# Equation of motion and relaxation time of the reaction field in a Debye medium

## Statement

**Premises.** The charge density $\rho(\mathbf r,t)$ of a solute lies inside a spherical cavity of fixed radius $a$ and relative permittivity 1. Outside is a linear, local, homogeneous and isotropic medium without free charges. Its relative permittivity has the Debye form

$$\varepsilon(\omega)=\varepsilon_\infty+\frac{\varepsilon_s-\varepsilon_\infty}{1-i\omega\tau_D},\qquad \varepsilon_s>\varepsilon_\infty\ge 1,\quad \tau_D>0. \tag{1}$$

Here $\varepsilon_s$ is the static value, $\varepsilon_\infty$ the high-frequency value and $\tau_D$ the Debye time. Units are SI, $\varepsilon_0$ is the vacuum permittivity, and harmonic quantities vary as $e^{-i\omega t}$. The electric field is quasi-static, $\mathbf E=-\nabla\phi$. The density is a prescribed function of time, and the medium was in equilibrium with it in the remote past.

**Definitions.** Let $C_{lm}$ be real spherical harmonics whose squares integrate to $4\pi/(2l+1)$ over the unit sphere, so that $C_{00}=1$ and the $rC_{1m}$ are $x$, $y$, $z$. The solute's multipole moments $Q_{lm}$ and the reaction potential $\phi_R$, which the polarized medium produces in the cavity, are

$$Q_{lm}=\int\rho\,r^lC_{lm}\,d^3r,\qquad \phi_R=-\sum_{l,m}R_{lm}\,r^lC_{lm}. \tag{2}$$

The coefficient $R_{lm}$ is called the reaction field of order $l$. In particular, $R_{00}$ is minus the reaction potential at the centre, and the $R_{1m}$ are the Cartesian components of the reaction field there. For one pair $(l,m)$, write $Q$ and $R$, and define

$$N(\varepsilon)=(l+1)\varepsilon+l,\qquad k_l=\frac{1}{4\pi\varepsilon_0a^{2l+1}},\qquad f(\varepsilon)=k_l\,\frac{(l+1)(\varepsilon-1)}{N(\varepsilon)}. \tag{3}$$

The subscripts $s$ and $\infty$ on $N$ and $f$ denote their values at $\varepsilon_s$ and $\varepsilon_\infty$, and $\Delta f=f_s-f_\infty$.

**Result.** The reaction field obeys

$$\tau_l\,\dot R+R=f_\infty\,\tau_l\,\dot Q+f_s\,Q, \tag{4}$$

with the relaxation time

$$\tau_l=\tau_D\,\frac{(l+1)\varepsilon_\infty+l}{(l+1)\varepsilon_s+l}. \tag{5}$$

If the moment changes suddenly at $t=0$ from a constant $Q_i$ to a constant $Q_f=Q_i+\Delta Q$, then for $t>0$

$$R(t)=f_sQ_i+\left[f_\infty+\Delta f\left(1-e^{-t/\tau_l}\right)\right]\Delta Q. \tag{6}$$

The change of the reaction field thus jumps to its $\varepsilon_\infty$ value and relaxes exponentially to its $\varepsilon_s$ value. For a charge and for a dipole,

$$\tau_0=\tau_D\,\frac{\varepsilon_\infty}{\varepsilon_s},\qquad \tau_1=\tau_D\,\frac{2\varepsilon_\infty+1}{2\varepsilon_s+1}. \tag{7}$$

Problems 1 to 4 prove these statements. Problems 5 and 6 draw consequences, and Problem 7 applies them to a model of a slow solvent.

## Problem 1. The response at one frequency

*Show that a moment oscillating at frequency $\omega$ produces the reaction field $R=f(\varepsilon(\omega))\,Q$.*

**Solution.** Between the solute's charge and the cavity wall, and throughout the medium, the potential satisfies Laplace's equation. The reaction potential is regular at the origin, and the outer potential vanishes at infinity. The $(l,m)$ component therefore has the form

$$\phi_{\rm in}=\frac{C_{lm}}{4\pi\varepsilon_0}\left(\frac{Q}{r^{l+1}}-\frac{X\,r^l}{a^{2l+1}}\right),\qquad \phi_{\rm out}=\frac{C_{lm}}{4\pi\varepsilon_0}\,\frac{B}{r^{l+1}},$$

where $R=k_lX$ by (2). The harmonics are orthogonal, so each component meets the boundary conditions separately. Continuity of the potential and of the normal displacement at $r=a$ gives

$$Q-X=B,\qquad (l+1)Q+lX=(l+1)\,\varepsilon B. \tag{8}$$

Inserting $X=Q-B$ into the second condition yields $B=(2l+1)Q/N(\varepsilon)$. Hence

$$R=k_l\left[1-\frac{2l+1}{N(\varepsilon)}\right]Q=f(\varepsilon)\,Q, \tag{9}$$

because $N(\varepsilon)-(2l+1)=(l+1)(\varepsilon-1)$.

## Problem 2. The pole of the response

*Show that $f(\varepsilon(\omega))$ has the Debye form with the time $\tau_l$ in place of $\tau_D$.*

**Solution.** Since $N$ is linear in $\varepsilon$, equation (1) gives

$$N(\varepsilon(\omega))=N_\infty+\frac{N_s-N_\infty}{1-i\omega\tau_D}=N_s\,\frac{1-i\omega\tau_l}{1-i\omega\tau_D},\qquad \tau_l=\tau_D\frac{N_\infty}{N_s}.$$

This $\tau_l$ is the time (5). The reciprocal has a single pole, equals $1/N_s$ at $\omega=0$ and tends to $1/N_\infty$ at high frequency. Its partial-fraction form is therefore

$$\frac{1}{N(\varepsilon(\omega))}=\frac1{N_\infty}-\left(\frac1{N_\infty}-\frac1{N_s}\right)\frac{1}{1-i\omega\tau_l}.$$

Substitution into (9) gives

$$f(\varepsilon(\omega))=f_\infty+\frac{\Delta f}{1-i\omega\tau_l},\qquad \Delta f=k_l\,\frac{(2l+1)(l+1)(\varepsilon_s-\varepsilon_\infty)}{N_sN_\infty}>0. \tag{10}$$

The pole lies at $\omega=-i/\tau_l$, in the lower half-plane, so the response is causal.

## Problem 3. The equation of motion

*Transform (10) to the time domain and derive (4).*

**Solution.** Split the reaction field into an instantaneous part and a slow part $S$,

$$R=f_\infty Q+S.$$

By (10), $(1-i\omega\tau_l)\,S=\Delta f\,Q$ at each frequency. The factor $-i\omega$ corresponds to $d/dt$, so

$$\tau_l\,\dot S=-S+\Delta f\,Q. \tag{11}$$

Inserting $S=R-f_\infty Q$ and using $f_\infty+\Delta f=f_s$ gives (4).

The integrating factor $e^{t/\tau_l}$ solves (11). The solution that stays bounded in the remote past is

$$S(t)=\frac{\Delta f}{\tau_l}\int_0^\infty e^{-u/\tau_l}\,Q(t-u)\,du. \tag{12}$$

An electron of charge $-e$ in the cavity has the potential energy $-e\phi_R=e\sum_{l,m}R_{lm}r^lC_{lm}$. This is the term that the medium adds to a time-dependent Kohn–Sham potential. By (11), its dependence on the history of the density is carried by one variable $S$ for each moment.

## Problem 4. A sudden change

*Derive (6) and (7).*

**Solution.** For $t>0$, the moment $Q(t-u)$ in (12) equals $Q_f$ when $u<t$ and $Q_i$ when $u>t$. The two parts of the integral give

$$S(t)=\Delta f\left[Q_f\left(1-e^{-t/\tau_l}\right)+Q_i\,e^{-t/\tau_l}\right]=\Delta f\left[Q_i+\Delta Q\left(1-e^{-t/\tau_l}\right)\right]. \tag{13}$$

The slow part is continuous at $t=0$, where it has its earlier equilibrium value $\Delta f\,Q_i$. Adding $f_\infty Q_f$ gives (6), with the limits

$$R(0^-)=f_sQ_i,\qquad R(0^+)=f_sQ_i+f_\infty\Delta Q,\qquad R(\infty)=f_sQ_f. \tag{14}$$

The jump makes up the fraction $f_\infty/f_s$ of the total change. Setting $l=0$ and $l=1$ in (5) gives (7).

## Problem 5. Why the relaxation is faster than the Debye time

*Recover $\tau_l$ from the motion of the polarization, and order the times $\tau_l$.*

**Solution.** Equation (1) is equivalent to writing the displacement as $\varepsilon_0\varepsilon_\infty\mathbf E+\mathbf P$, with a slow polarization that obeys

$$\tau_D\,\dot{\mathbf P}=-\mathbf P+\varepsilon_0(\varepsilon_s-\varepsilon_\infty)\,\mathbf E.$$

Thus $\tau_D$ is the relaxation time at fixed electric field. The polarization is a superposition of past fields and shares their spatial form:

$$\mathbf P=-\frac{p(t)}{4\pi}\,\nabla\frac{C_{lm}}{r^{l+1}},\qquad \tau_D\,\dot p=-p+(\varepsilon_s-\varepsilon_\infty)B.$$

In the second condition of (8), $\varepsilon B$ is replaced by $\varepsilon_\infty B+p$. Eliminating $X$ gives

$$B=\frac{(2l+1)Q-(l+1)p}{N_\infty}.$$

At fixed $Q$, a growing polarization therefore weakens the field that drives it. With $N_s=N_\infty+(l+1)(\varepsilon_s-\varepsilon_\infty)$, the equation for $p$ becomes

$$\tau_D\,\dot p=-\frac{N_s}{N_\infty}\,p+\frac{(2l+1)(\varepsilon_s-\varepsilon_\infty)}{N_\infty}\,Q.$$

The feedback multiplies the rate $1/\tau_D$ by $N_s/N_\infty>1$, which reproduces (5).

To order the times, put $\xi=l/(l+1)$, which rises from 0 towards 1. Then $\tau_l/\tau_D=(\varepsilon_\infty+\xi)/(\varepsilon_s+\xi)$. The derivative with respect to $\xi$ is $(\varepsilon_s-\varepsilon_\infty)/(\varepsilon_s+\xi)^2>0$, so

$$\tau_0<\tau_1<\tau_2<\dots<\tau_D\,\frac{\varepsilon_\infty+1}{\varepsilon_s+1}<\tau_D. \tag{15}$$

The bound containing the permittivities is the limit of $\tau_l$ for $l\to\infty$. None of these times depends on the cavity radius.

## Problem 6. The shift of a transition energy

*A solute has a ground state and an excited state that differ in one moment, with values $Q_i$ and $Q_f$. The medium changes neither their moments nor their internal energies, and transitions are sudden. The solute is excited at $t=0$. Find the energy gap at time $t$, and the mean shift of the emission if the excited state decays at a constant rate $1/\tau_e$.*

**Solution.** By (2), a change $\delta\rho$ requires the work $\int\phi_R\,\delta\rho\,d^3r=-R\,\delta Q$ against the reaction potential. During a sudden transition $S$ is constant. The medium's contribution to the gap at time $t$ is then

$$W(t)=-\int_{Q_i}^{Q_f}\left[f_\infty Q+S(t)\right]dQ=-\tfrac12f_\infty\left(Q_f^2-Q_i^2\right)-S(t)\,\Delta Q.$$

With (13), the gap falls from its value at absorption according to

$$W(t)-W(0)=-2\lambda\left(1-e^{-t/\tau_l}\right),\qquad \lambda=\tfrac12\,\Delta f\,(\Delta Q)^2. \tag{16}$$

A reversible change, along which $R=f_sQ$, requires the work $-\tfrac12f_s(Q_f^2-Q_i^2)$. The sudden work $W(0)$ exceeds this by $\lambda$, which is therefore the reorganization energy.

Emission times have the probability density $e^{-t/\tau_e}/\tau_e$. The mean lowering of the emitted energy relative to the absorbed energy is

$$\bar\Delta=2\lambda\int_0^\infty\frac{e^{-t/\tau_e}}{\tau_e}\left(1-e^{-t/\tau_l}\right)dt=2\lambda\,\frac{\tau_e}{\tau_e+\tau_l}. \tag{17}$$

## Problem 7. A model of 1-propanol as a slow solvent

*A model solvent stands in for 1-propanol. Its assumed parameters are $\varepsilon_s$ = 20, $\varepsilon_\infty$ = 4 and $\tau_D$ = 300 ps. The model solute has an assumed cavity radius of 0.4 nm. On excitation its dipole moment changes along a fixed axis from an assumed 2 D to an assumed 8 D (D denotes the debye), and its assumed lifetime is $\tau_e$ = 100 ps. Find the relaxation times, the course of the dipolar reaction field and the shift of the emission.*

**Solution.** All values below belong to this model and are not measured properties of 1-propanol. Equations (3) and (5) give:

| Moment | $f_\infty/k_l$ | $f_s/k_l$ | Jump fraction $f_\infty/f_s$ | $\tau_l$ (ps) |
|---|---|---|---|---|
| Charge, $l=0$ | 0.750 | 0.950 | 0.789 | 60 |
| Dipole, $l=1$ | 0.667 | 0.927 | 0.719 | 65.9 |
| Quadrupole, $l=2$ | 0.643 | 0.919 | 0.699 | 67.7 |

By (15), the times of all higher orders lie below 71.4 ps, which is less than a quarter of $\tau_D$.

By (14), the dipolar reaction field is 0.868 V/nm before excitation and jumps to 2.74 V/nm. It then approaches 3.47 V/nm with the time constant $\tau_1$ = 65.9 ps, shorter than $\tau_D$ by a factor of 4.56.

Equation (6) gives the course of this relaxation, plotted here for the change from 2 D to 8 D with $\varepsilon_s$ = 20, $\varepsilon_\infty$ = 4 and $a$ = 0.4 nm, beside a curve with $\tau_D$ = 300 ps in place of $\tau_1$. The jump from $R(0^-)$ to $R(0^+)$ supplies most of the total change. At $t=\tau_1$ the field has covered the fraction 0.63 of the remaining way to $R(\infty)$, whereas relaxation with the Debye time would have covered only 0.20.

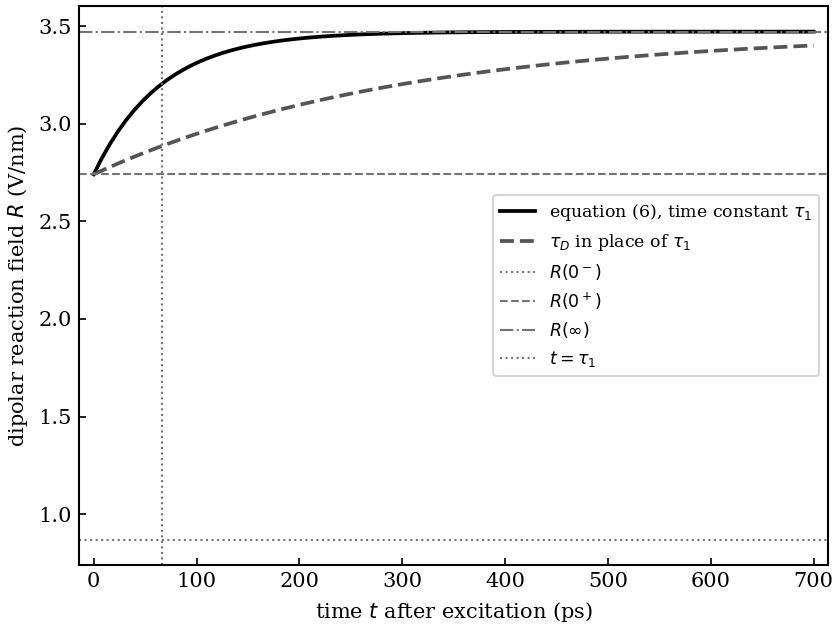

Equation (16) gives a reorganization energy of 45.7 meV. The gap falls by 91.3 meV in total, and nine tenths of this shift is reached at $t=\tau_1\ln 10$ = 152 ps.

The solute can emit before this relaxation is complete. By (17), the emission shows on average the fraction $\tau_e/(\tau_e+\tau_1)$ = 0.603 of the full shift, so its mean energy lies 55.1 meV below the absorbed energy.